\section*{How do I derive London's formula for $C_6$ and evaluate it for H--Li?}

\textbf{Question.} I want to get the long-range energy $E=-C_6/R^6$ of two atoms in S states from the dipole-dipole coupling, with $C_6$ written as a sum over oscillator strengths. Where does the prefactor $3/2$ come from, and what fixes the sign? And for a pair such as H--Li, how do the ionization continua enter a formula that is written as a sum over lines, and how much do they contribute?

\section*{Answer}

The derivation splits into nine problems. The first five give the formula, its sign, a check and two bounds; the last four build the spectra and evaluate the sum for hydrogen paired with a model of lithium.

I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that energies are in hartree ($E_h$), lengths in bohr ($a_0$) and $C_6$ in $E_ha_0^6$. The results hold under these premises:
\begin{itemize}
\item Atoms A and B are neutral, with $N_A$ and $N_B$ electrons and fixed point nuclei a distance $R$ apart. Their Hamiltonians are nonrelativistic and independent of spin, so the spin state is a fixed label that I do not write.
\item Each atom is in its ground level $|0\rangle$, which is isolated, has zero orbital angular momentum and has no degeneracy apart from spin.
\item The Coulomb interaction is instantaneous; this is the meaning of ``non-retarded''.
\item Overlap and electron exchange between the atoms are omitted. The coupling is expanded in powers of $1/R$ and treated as a perturbation.
\end{itemize}

\subsection*{Problem 1. The coupling}

Find the leading term of the interaction at large $R$, and the first-order energy.

\textbf{Solution.} Let $\mathbf R=R\hat{\mathbf z}$ point from nucleus A to nucleus B, and measure the electron positions $\mathbf r_a$ and $\mathbf r_b$ from their own nuclei. Because the atoms are neutral, each electron can be paired with one unit of nuclear charge:
\begin{equation}
V=\sum_{a,b}\left[\frac1R-\frac1{|\mathbf R-\mathbf r_a|}-\frac1{|\mathbf R+\mathbf r_b|}+\frac1{|\mathbf R+\mathbf r_b-\mathbf r_a|}\right].
\end{equation}
Insert the Taylor expansion
\begin{equation}
\frac1{|\mathbf R+\mathbf s|}=\frac1R-\frac{s_z}{R^2}+\frac{3s_z^2-s^2}{2R^3}+O(R^{-4}).
\end{equation}
The terms in $1/R$ and $1/R^2$ cancel, and so do the quadratic terms that contain a single electron. The cross term $(\mathbf r_a\cdot\mathbf r_b-3z_az_b)/R^3$ remains. With $\mathbf D^A=\sum_a\mathbf r_a$ and $\mathbf D^B=\sum_b\mathbf r_b$, which are minus the dipole operators, the leading term is
\begin{equation}\label{eq:dd}
V_{dd}=\frac1{R^3}\sum_{i=x,y,z}t_i\,D_i^AD_i^B,\qquad (t_x,t_y,t_z)=(1,1,-2).
\end{equation}
The first-order energy $\langle00|V|00\rangle$ is the electrostatic energy of two neutral, spherical charge distributions that do not overlap. It vanishes by the shell theorem.

\subsection*{Problem 2. Oscillator strengths}

Let $P_n$ project on an excited level of one atom, at the energy $\omega_n>0$ above the ground level. Define the oscillator strength of the whole level by
\begin{equation}\label{eq:f}
f_n=\frac23\,\omega_n\sum_i\langle0|D_iP_nD_i|0\rangle .
\end{equation}
Express $\langle0|D_iP_nD_j|0\rangle$ through $f_n$, and find $\sum_nf_n$.

\textbf{Solution.} Rotations of the electron coordinates leave both $|0\rangle$ and $P_n$ unchanged. The vector $\langle0|\mathbf D|0\rangle$ is therefore zero, and the tensor $\langle0|D_iP_nD_j|0\rangle$ is a multiple of $\delta_{ij}$. Its trace is fixed by \eqref{eq:f}, so
\begin{equation}\label{eq:iso}
\langle0|D_iP_nD_j|0\rangle=\frac{f_n}{2\omega_n}\,\delta_{ij}.
\end{equation}
Each diagonal element is the squared norm of $P_nD_i|0\rangle$, which shows that $f_n\ge0$.

For an atom with $N$ electrons and Hamiltonian $H$, the potential energy commutes with $D_z$, and the kinetic energy gives $[D_z,[H,D_z]]=N$. Take the ground-state expectation value and insert a complete set of states:
\begin{equation}\label{eq:trk}
N=2\sum_n\omega_n\langle0|D_zP_nD_z|0\rangle=\sum_nf_n .
\end{equation}
This is the Thomas--Reiche--Kuhn sum rule.

A complete set includes the ionized states. If these are normalized to a delta function of energy, \eqref{eq:f} defines a density $df/d\omega$ above the ionization threshold $I$. From here on, a sum over levels of any function $u(\omega)$ means
\begin{equation}\label{eq:conv}
\sum_nf_n\,u(\omega_n)\equiv\sum_{\text{lines}}f_n\,u(\omega_n)+\int_I^\infty\frac{df}{d\omega}\,u(\omega)\,d\omega .
\end{equation}

\subsection*{Problem 3. The London formula and its sign}

Find the $R^{-6}$ term of the energy and the direction of the force.

\textbf{Solution.} The terms of $V$ beyond \eqref{eq:dd} start at $R^{-4}$, so their contributions to the second-order energy fall at least as fast as $R^{-7}$. The third-order energy falls at least as fast as $R^{-9}$. The $R^{-6}$ term is thus the second-order energy of $V_{dd}$.

An intermediate state in which one atom stays in its ground level brings a factor $\langle0|\mathbf D|0\rangle=0$. Both atoms must be excited, and with $n$ labelling the levels of A and $m$ those of B,
\begin{equation}
E=-\sum_{n,m}\frac{\langle00|V_{dd}\,P_n^AP_m^B\,V_{dd}|00\rangle}{\omega_n^A+\omega_m^B}.
\end{equation}
The numerator factorizes into one tensor \eqref{eq:iso} for each atom:
\begin{equation}
\frac1{R^6}\sum_{i,j}t_it_j\,\frac{f_n^A\delta_{ij}}{2\omega_n^A}\,\frac{f_m^B\delta_{ij}}{2\omega_m^B}
=\frac{1+1+4}{4R^6}\,\frac{f_n^Af_m^B}{\omega_n^A\omega_m^B}.
\end{equation}
Hence
\begin{equation}\label{eq:london}
\boxed{E=-\frac{C_6}{R^6},\qquad C_6=\frac32\sum_{n,m}\frac{f_n^Af_m^B}{\omega_n^A\,\omega_m^B\,(\omega_n^A+\omega_m^B)}}
\end{equation}
with both sums read as in \eqref{eq:conv}. The prefactor $3/2$ is $\sum_it_i^2=6$ times a factor $1/2$ from each atom.

For two ground-state atoms all excitation energies are positive, so no term of \eqref{eq:london} is negative. By \eqref{eq:trk} each atom has some nonzero strength, and so $C_6>0$. The sum is finite because the total strengths are finite and the excitation energies are bounded away from zero. Under the stated premises the radial force
\begin{equation}
-\frac{dE}{dR}=-\frac{6C_6}{R^7}
\end{equation}
is therefore attractive. It also follows that leaving out any part of either spectrum, such as a continuum, gives a lower bound on $C_6$.

\subsection*{Problem 4. A check without perturbation theory}

Replace each atom by one electron in an isotropic harmonic well, with frequencies $\omega_A$ and $\omega_B$. Find the ground-state energy with the coupling \eqref{eq:dd} from the normal modes, and compare it with \eqref{eq:london}.

\textbf{Solution.} The three Cartesian directions separate. Direction $i$ has a force-constant matrix with diagonal elements $\omega_A^2$, $\omega_B^2$ and off-diagonal element $c_i=t_i/R^3$. All modes are stable for $2/R^3<\omega_A\omega_B$. The trace and determinant give the mode frequencies through $\Omega_+^2+\Omega_-^2=\omega_A^2+\omega_B^2$ and $\Omega_+^2\Omega_-^2=\omega_A^2\omega_B^2-c_i^2$. The zero-point energy of that direction is
\begin{equation}
\begin{aligned}
\frac{\Omega_++\Omega_-}2&=\frac12\sqrt{\omega_A^2+\omega_B^2+2\sqrt{\omega_A^2\omega_B^2-c_i^2}}\\
&=\frac{\omega_A+\omega_B}2-\frac{c_i^2}{4\omega_A\omega_B(\omega_A+\omega_B)}+O(c_i^4).
\end{aligned}
\end{equation}
Since $\sum_ic_i^2=6/R^6$, we find $C_6=3/[2\omega_A\omega_B(\omega_A+\omega_B)]$. The position operator connects the oscillator ground state to a single level, which has $f=1$ by \eqref{eq:trk}. Formula \eqref{eq:london} then has one term and gives the same coefficient.

\subsection*{Problem 5. Bounds from three moments}

Define for each atom the moments
\begin{equation}
M_p=\sum_n\frac{f_n}{\omega_n^{\,p}},
\end{equation}
and bound $C_6$ from both sides using $M_1$, $M_2$ and $M_3$.

\textbf{Solution.} By \eqref{eq:iso}, a static field $\mathcal E$ along $z$ shifts the ground level in second order by $-\tfrac12M_2\mathcal E^2$. Thus $M_2$ is the static polarizability $\alpha$. The numbers $f_n/(\alpha\omega_n^2)$ are non-negative and add up to one, so they define an average over the spectrum, with $\langle\omega\rangle=M_1/M_2$ and $\langle1/\omega\rangle=M_3/M_2$. Averaging independently over $\omega$ for A and $\omega'$ for B turns \eqref{eq:london} into
\begin{equation}
C_6=\frac32\,\alpha_A\alpha_B\,\langle Q\rangle,\qquad Q=\frac{\omega\omega'}{\omega+\omega'}=\frac1{1/\omega+1/\omega'}.
\end{equation}
As a function of the single variable $1/\omega+1/\omega'$, $Q$ is convex. As a function of the pair $(\omega,\omega')$ it is concave, because its second derivative along any direction $(\xi,\eta)$ is $-2(\xi\omega'-\eta\omega)^2/(\omega+\omega')^3\le0$. Jensen's inequality, applied once in each form, gives
\begin{equation}\label{eq:bounds}
\frac{\tfrac32\,\alpha_A\alpha_B}{M_3^A/M_2^A+M_3^B/M_2^B}\le C_6\le\frac{\tfrac32\,\alpha_A\alpha_B}{M_2^A/M_1^A+M_2^B/M_1^B}.
\end{equation}
If each atom has a single line, the bounds coincide at $\tfrac32\alpha_A\alpha_B\,\omega_A\omega_B/(\omega_A+\omega_B)$, which is London's one-frequency formula.

\subsection*{Problem 6. The lines and continuum of hydrogen}

The 1s radial function is $2e^{-r}$. The bound p states, with $n\ge2$ and $\omega_n=\tfrac12(1-n^{-2})$, have the radial Coulomb functions
\begin{equation}
\rho_n=\mathcal N_n\,r\,e^{-r/n}\,{}_1F_1(2-n;4;2r/n),\qquad \mathcal N_n^2=\frac{4(1-n^{-2})}{9n^3}.
\end{equation}
The energy-normalized continuum p functions, with electron momentum $k$ and $\omega=\tfrac12(1+k^2)$, have the same form with $1/n$ replaced by $ik$ and $\mathcal N_n^2$ replaced by
\begin{equation}
\mathcal N_k^2=\frac{4(1+k^2)}{9\,(1-e^{-2\pi/k})}.
\end{equation}
Find $f_n$ and $df/d\omega$.

\textbf{Solution.} The operator $\mathbf r$ takes an s state into p states. The angular integrals in \eqref{eq:f}, summed over components and sublevels, give one, so
\begin{equation}
f_n=\frac23\,\omega_nJ_n^2,\qquad J_n=2\int_0^\infty r^3e^{-r}\rho_n(r)\,dr .
\end{equation}
Integrating the series of ${}_1F_1$ term by term and continuing analytically gives, for $\operatorname{Re}s>\max(0,\operatorname{Re}q)$,
\begin{equation}
\int_0^\infty r^3e^{-sr}\,{}_1F_1(a;4;qr)\,dr=6\,s^{a-4}(s-q)^{-a}.
\end{equation}
The integral $J_n$ needs one more power of $r$. Applying $-\partial/\partial s$ supplies it and turns the right side into $6s^{a-5}(s-q)^{-a-1}[4s-(4-a)q]$. For $a=2-n$, $s=1+1/n$ and $q=2/n$ the square bracket equals 2, and
\begin{equation}
J_n=\frac{24\,\mathcal N_n}{(1-n^{-2})^3}\left(\frac{1-1/n}{1+1/n}\right)^n .
\end{equation}
The line strengths are therefore
\begin{equation}\label{eq:Hlines}
f_n=\frac{2^8}{3n^3(1-n^{-2})^4}\left(\frac{n-1}{n+1}\right)^{2n}.
\end{equation}
The first three are $f_2=0.4162$, $f_3=0.0791$ and $f_4=0.0290$.

In the continuum, $1/n\to ik$ turns the last factor of $J_n$ into $[(1-ik)/(1+ik)]^{-i/k}=\exp[-(2/k)\arctan k]$. With the normalization $\mathcal N_k$,
\begin{equation}\label{eq:Hcont}
\frac{df}{d\omega}=\frac{2^8}{3(1+k^2)^4}\,\frac{\exp[-(4/k)\arctan k]}{1-e^{-2\pi/k}},\qquad d\omega=k\,dk .
\end{equation}

\subsection*{Problem 7. Testing the hydrogen spectrum}

Find $M_0$ to $M_3$ for hydrogen from the ground-state wave function $\psi_0$, without the excited states. Compare them with the moments of \eqref{eq:Hlines} and \eqref{eq:Hcont}.

\textbf{Solution.} The sum rule gives $M_0=1$. The ground-state radial averages are $\langle r^j\rangle=(j+2)!/2^{j+1}$, so \eqref{eq:iso} and completeness give $M_1=2\langle z^2\rangle=\tfrac23\langle r^2\rangle=2$.

For the next two moments, let $E_0=-\tfrac12$ be the ground-state energy. Direct differentiation gives
\begin{equation}
(H-E_0)\,z\psi_0=\frac{z\psi_0}{r},\qquad (H-E_0)\,rz\psi_0=\left(2-\frac2r\right)z\psi_0 .
\end{equation}
The function $\chi=(1+r/2)z\psi_0$ therefore solves $(H-E_0)\chi=z\psi_0$. It is orthogonal to $\psi_0$ by parity, so $\chi=\sum_nP_nz\psi_0/\omega_n$, and
\begin{equation}
\begin{aligned}
M_2&=2\langle\chi|z\psi_0\rangle=\tfrac23\left\langle r^2+\tfrac12r^3\right\rangle=\tfrac92,\\
M_3&=2\langle\chi|\chi\rangle=\tfrac23\left\langle r^2+r^3+\tfrac14r^4\right\rangle=\tfrac{43}4 .
\end{aligned}
\end{equation}

In all numerical sums I add the lines up to $n=40$ one by one, replace the rest of the series by the integral over $n$ from $40+\tfrac12$ to infinity, and integrate the continuum over $k$. The moments come out as follows.

\begin{center}
\begin{tabular}{lcccc}
 & lines & continuum & total & closed form\\
\hline
$M_0$ & 0.5650 & 0.4350 & 1.0000 & $1$\\
$M_1$ & 1.4332 & 0.5668 & 2.0000 & $2$\\
$M_2$ & 3.6633 & 0.8367 & 4.5000 & $9/2$\\
$M_3$ & 9.4261 & 1.3239 & 10.7500 & $43/4$
\end{tabular}
\end{center}

The totals agree with the closed forms in every printed decimal. The continuum carries 43.5\% of the oscillator strength, 28.3\% of $M_1$ and 18.6\% of the polarizability.

\subsection*{Problem 8. A model spectrum for lithium}

Represent lithium by a three-electron model with the following assumed spectrum. It has two lines, at $\epsilon_1=0.07$ and $\epsilon_2=0.14$, with assumed strengths $g_1=0.75$ and $g_2=0.01$. It has an outer and an inner continuum, with assumed thresholds $I_1=0.2$ and $I_2=2.5$ and the assumed shape
\begin{equation}
\frac{df_j}{d\omega}=\frac{2F_jI_j^2}{\omega^3}\qquad(\omega>I_j,\; j=1,2).
\end{equation}
The inner one has the assumed strength $F_2=2$. Find $F_1$, the moments, and the function
\begin{equation}\label{eq:G}
G(x)=\sum_m\frac{f_m^B}{\omega_m^B(\omega_m^B+x)},\qquad x>0,
\end{equation}
which carries out the sum over atom B in \eqref{eq:london}.

\textbf{Solution.} Each continuum integrates to $F_j$. The sum rule with $N=3$ then requires $F_1=3-F_2-g_1-g_2=0.24$. Integrating the power laws gives
\begin{equation}
M_p=\sum_{j=1}^2\left[\frac{g_j}{\epsilon_j^{\,p}}+\frac{2F_j}{(p+2)\,I_j^{\,p}}\right],
\end{equation}
so the model has $M_1=12.12$, $M_2=\alpha=156.7$ and $M_3=2202$.

In the continuum part of \eqref{eq:G}, substitute $\omega=I_j/\tau$. The result is
\begin{equation}\label{eq:Gmodel}
G(x)=\sum_{j=1}^2\left[\frac{g_j}{\epsilon_j(\epsilon_j+x)}+\frac{2F_j}{I_j^2}\,h\!\left(\frac x{I_j}\right)\right],
\end{equation}
where polynomial division gives
\begin{equation}
h(y)=\int_0^1\frac{\tau^3\,d\tau}{1+y\tau}=\frac1{3y}-\frac1{2y^2}+\frac1{y^3}-\frac{\ln(1+y)}{y^4}.
\end{equation}

\subsection*{Problem 9. The H--Li pair}

Take hydrogen as A and the lithium model as B. Evaluate $C_6$, separate the contributions of lines and continua, check the result against \eqref{eq:bounds}, and find the leading, $R^{-6}$, term of the dispersion energy at $R=20\,a_0$.

\textbf{Solution.} With \eqref{eq:G}, the double sum \eqref{eq:london} reduces to one series and one integral over the hydrogen spectrum:
\begin{equation}\label{eq:final}
C_6=\frac32\sum_{n=2}^\infty\frac{f_n}{\omega_n}\,G(\omega_n)+\frac32\int_0^\infty\frac{df}{d\omega}\,\frac{G(\omega)}{\omega}\,k\,dk,\qquad \omega=\frac{1+k^2}2 .
\end{equation}
Insert \eqref{eq:Hlines}, \eqref{eq:Hcont} and the four terms of \eqref{eq:Gmodel} one at a time. The contributions, in $E_ha_0^6$, are these.

\begin{center}
\begin{tabular}{lccc}
Li model & H lines & H continuum & sum\\
\hline
line 1 & 49.895 & 12.112 & 62.007\\
line 2 & 0.289 & 0.074 & 0.362\\
outer continuum & 2.558 & 0.696 & 3.254\\
inner continuum & 0.306 & 0.110 & 0.416\\
\hline
total & 53.047 & 12.992 & 66.039
\end{tabular}
\end{center}

Dropping the continua of both atoms would leave 50.2, which is 76.0\% of the total. The first line of the model, paired with the whole hydrogen spectrum, supplies 93.9\%. The inner continuum holds two thirds of the model's oscillator strength but supplies less than one per cent of $C_6$, because the factor $1/[\omega_m^B(\omega_m^B+x)]$ in \eqref{eq:G} decreases with the excitation energy.

The share of the hydrogen continuum can be bracketed without the parameters of the model. In \eqref{eq:final} a hydrogen level has the weight $(f/\omega)\,G(\omega)=(f/\omega^2)\,\omega G(\omega)$. By \eqref{eq:G}, $G(\omega)$ decreases with $\omega$ while $\omega G(\omega)$ increases, and the hydrogen continuum lies above all the hydrogen lines. Its share of $C_6$ must therefore exceed its share of $M_2$, 18.6\%, and stay below its share of $M_1$, 28.3\%. The table gives 19.7\%, inside this interval.

The two limits on the share of the hydrogen continuum are approached if the partner has a single line at an energy $\epsilon$, so that $G(\omega)\propto1/(\epsilon+\omega)$ and the strength of the line cancels from the share. Plotted against $\epsilon$, the share of $C_6$ rises from that of $M_2$, 18.6\%, for a line far below the hydrogen excitation energies to that of $M_1$, 28.3\%, for a line far above them. The full lithium model lies near the lower limit because its dominant line, at $\epsilon_1=0.07$, is well below the first hydrogen line at $\omega_2=3/8$.

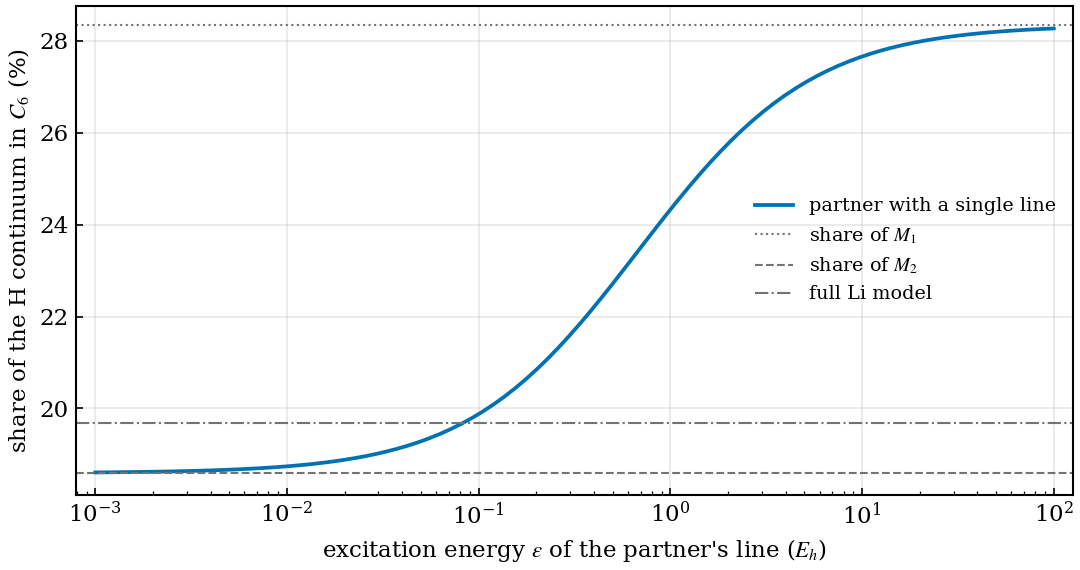

The moments from Problems 7 and 8, inserted in \eqref{eq:bounds}, give
\begin{equation}
64.4\le C_6\le 69.7,
\end{equation}
and the full sum lies between these bounds. For hydrogen paired with the assumed lithium spectrum, the result is
\begin{equation}
C_6=66.0\;E_ha_0^6=39.5\;\text{eV\,\AA}^6 .
\end{equation}
At $R=20\,a_0$ the leading, $R^{-6}$, term of the non-retarded dispersion energy of this model pair is $-C_6/R^6=-0.0281$ meV.